Critical deprotection for solvent tone reversal

An exposed and baked resist film contains regions that differ in how many ester units have been converted to acid units. A developer that removes the converted regions gives positive tone. An organic solvent that removes the unconverted regions and leaves the converted ones reverses the tone. The derivation below finds the acid content at which the polymer ceases to mix with the solvent in all proportions.

1. Premises and conventions

a) The system is binary: one solvent and one polymer. The fragment split off during deprotection has left the film.

b) Within one region all chains have the same size and the same acid content. The polymer is amorphous, and its reference state is the liquid-like pure polymer.

c) Volumes add. V is the molar volume of the solvent, and N is the molar volume of a chain divided by V. The polymer volume fraction in the mixture is φ.

d) x is the volume fraction of acid units within the polymer, so x = 0 is the fully protected polymer and x = 1 the fully deprotected one. Section 5 converts x to the fraction of units deprotected.

e) Cohesive energy densities are squares of solubility parameters: δS² for the solvent, δE² for ester units and δA² for acid units, with δA > δE. The energy density between unlike species is the geometric mean, for instance δE·δA.

f) The mixing entropy is that of Flory and Huggins. A further contribution to the interaction parameter, χ_s, is independent of φ and x.

g) A region counts as removable if polymer and solvent mix in all proportions, and as retained if there is a miscibility gap. This is an equilibrium criterion. It contains no dissolution rate.

2. The interaction parameter as a function of acid content

First take the polymer alone. Its ester and acid units contribute like pairs and unlike pairs, so its cohesive energy density is

(1 − x)²δE² + 2x(1 − x)δE·δA + x²δA² = [(1 − x)δE + xδA]².

The polymer therefore has the solubility parameter

δP = δE + x(δA − δE).   (1)

Now mix polymer and solvent. By the same rule the mixture has the cohesive energy density [φδP + (1 − φ)δS]². The energy of mixing per volume is the cohesive energy density of the separate components minus that of the mixture:

φδP² + (1 − φ)δS² − [φδP + (1 − φ)δS]² = φ(1 − φ)(δS − δP)².

One mole of solvent-sized cells occupies the volume V. Multiplying by V and dividing by RT gives the energy term in the form χφ(1 − φ). With the further contribution χ_s,

χ = χ_s + V(δS − δP)²/(RT).   (2)

3. The largest χ that permits mixing in all proportions

Per mole of cells, the free energy of mixing g obeys

g/(RT) = (1 − φ) ln(1 − φ) + (φ/N) ln φ + χφ(1 − φ).   (3)

Differentiating twice with respect to φ gives

g″/(RT) = 1/(1 − φ) + 1/(Nφ) − 2χ.   (4)

The sign of g″ decides between one phase and two. If g is strictly convex, every split into two compositions with the same average raises the free energy, so the mixture stays in one phase. If g″ < 0 at some φ, a split into two neighbouring compositions lowers the free energy, so there is a gap.

To find the smallest value of the first two terms in (4), set s = N^(−1/2) and subtract (1 + s)². Over the common denominator φ(1 − φ), the numerator is

φ + s²(1 − φ) − (1 + s)²φ(1 − φ)
= φ² − 2sφ(1 − φ) + s²(1 − φ)²
= [φ − s(1 − φ)]².

Hence

1/(1 − φ) + 1/(Nφ) = (1 + s)² + [φ − s(1 − φ)]²/[φ(1 − φ)].   (5)

The last term is never negative for 0 < φ < 1. It vanishes at the single composition φ_c = s/(1 + s) = 1/(1 + √N). The minimum is therefore (1 + s)², and comparison with 2χ in (4) gives the critical value

χ_c = (1 + N^(−1/2))²/2.   (6)

For χ < χ_c, g″ is positive everywhere. For χ = χ_c it vanishes at one point and is positive elsewhere, so g is still strictly convex. For χ > χ_c it is negative around φ_c. Mixing in all proportions thus requires χ ≤ χ_c, and this condition is also sufficient.

4. The critical acid content

Insert (2) into χ ≤ χ_c:

(δP − δS)² ≤ RT(χ_c − χ_s)/V.

A solution exists if χ_s ≤ χ_c, which is now assumed. Define the half-width of the miscibility window,

Δ = √[RT(χ_c − χ_s)/V].   (7)

Taking the square root of both sides gives −Δ ≤ δP − δS ≤ Δ. With (1) this becomes

δS − δE − Δ ≤ x(δA − δE) ≤ δS − δE + Δ.

Since δA − δE is positive, division preserves both inequalities. At fixed N, the polymer mixes in all proportions for x_low ≤ x ≤ x_c, where

x_low = (δS − δE − Δ)/(δA − δE),

x_c = {δS − δE + √[RT(χ_c − χ_s)/V]}/(δA − δE).   (8)

Equation (8) is the upper miscibility limit. Two further conditions make it a threshold for tone reversal:

• The unexposed polymer, x = 0, must be removable: |δS − δE| ≤ Δ. This gives x_low ≤ 0 ≤ x_c.

• The fully deprotected polymer, x = 1, must be retained: δA − δS > Δ. This gives x_c < 1.

Under both conditions, regions with 0 ≤ x ≤ x_c are removed and regions with x_c < x ≤ 1 remain.

Two design rules follow from (8). Raising δS by a small amount ε, with the other quantities fixed, raises x_c by ε/(δA − δE), so more deprotection is needed to retain the film. Raising N lowers χ_c and hence Δ, so longer chains are retained at a lower acid content.

5. From volume fraction to deprotected fraction

Let p be the fraction of the original ester units that have been converted, and let r be the molar volume of an acid unit divided by that of an ester unit. For a polymer that starts with ester units alone,

x = pr/(1 − p + pr).

Multiplying out and solving for p gives

p = x/[x + r(1 − x)].   (9)

Conversion also changes the chain volume. If N₀ is the value of N before exposure,

N(p) = N₀[1 − (1 − r)p].   (10)

For r < 1, N falls from N₀ at p = 0 to rN₀ at p = 1. By (6), χ_c then lies between its values for N₀ and rN₀. This brackets the threshold of the shrinking chain. When the two conditions of section 4 hold for both chain sizes, every x from 0 to x_c(N₀) is miscible in all proportions, and every x from above x_c(rN₀) to 1 has a gap.

6. Numerical illustration: methyladamantyl methacrylate resist in 2-heptanone

The calculation treats a model of this pair. The temperature is set to 296 K. All material parameters are assumed, so the results belong to the model:

• ester units: δE = 18 MPa^½
• acid units: δA = 24 MPa^½
• solvent: δS = 17.5 MPa^½ and V = 140 cm³/mol
• further interaction contribution: χ_s = 0.34
• chain size before exposure: N₀ = 50
• volume ratio of acid to ester units: r = 0.4

Start with N = N₀. Equation (6) gives χ_c = 0.651. Because 1 J/cm³ = 1 MPa, the thermal energy density is RT/V = 17.6 MPa. Equation (7) then gives

Δ = √[17.6 × (0.651 − 0.34)] MPa^½ = 2.34 MPa^½.

The distance |δS − δE| is 0.500 MPa^½, which is smaller than Δ, so the unexposed polymer is removable. The distance δA − δS is 6.50 MPa^½, which is larger than Δ, so the fully deprotected polymer is retained. Equation (8) gives

x_c = (17.5 − 18 + 2.34)/(24 − 18) = 0.307.

By (9), this acid volume fraction corresponds to p = 0.525, or 52.5 % of the ester units converted. The two fractions differ because an acid unit in the model occupies less volume than the ester unit it replaces.

Now include the shrinkage of the chain. At its smallest size, rN₀ = 20, the same steps give χ_c = 0.749, Δ = 2.68 MPa^½, x_c = 0.363 and p = 0.588. Both conditions of section 4 hold here as well.

The model resist is therefore removed by the solvent up to 52.5 % deprotection and retained above 58.8 %. The change from removal to retention lies between these two values.

The interaction parameter χ is compared here with the critical value χ_c of the shrinking chain, both as functions of the deprotected fraction p at 296 K and with the material parameters listed above. χ reaches the horizontal lines, which mark χ_c for the fixed chain sizes N₀ and rN₀, at p = 0.525 and p = 0.588. Between these two points it crosses the χ_c of the shrinking chain, and there removal gives way to retention.

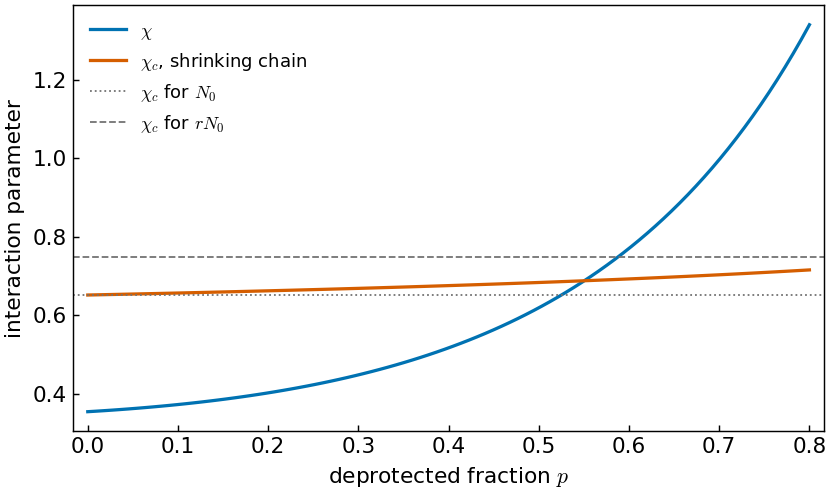

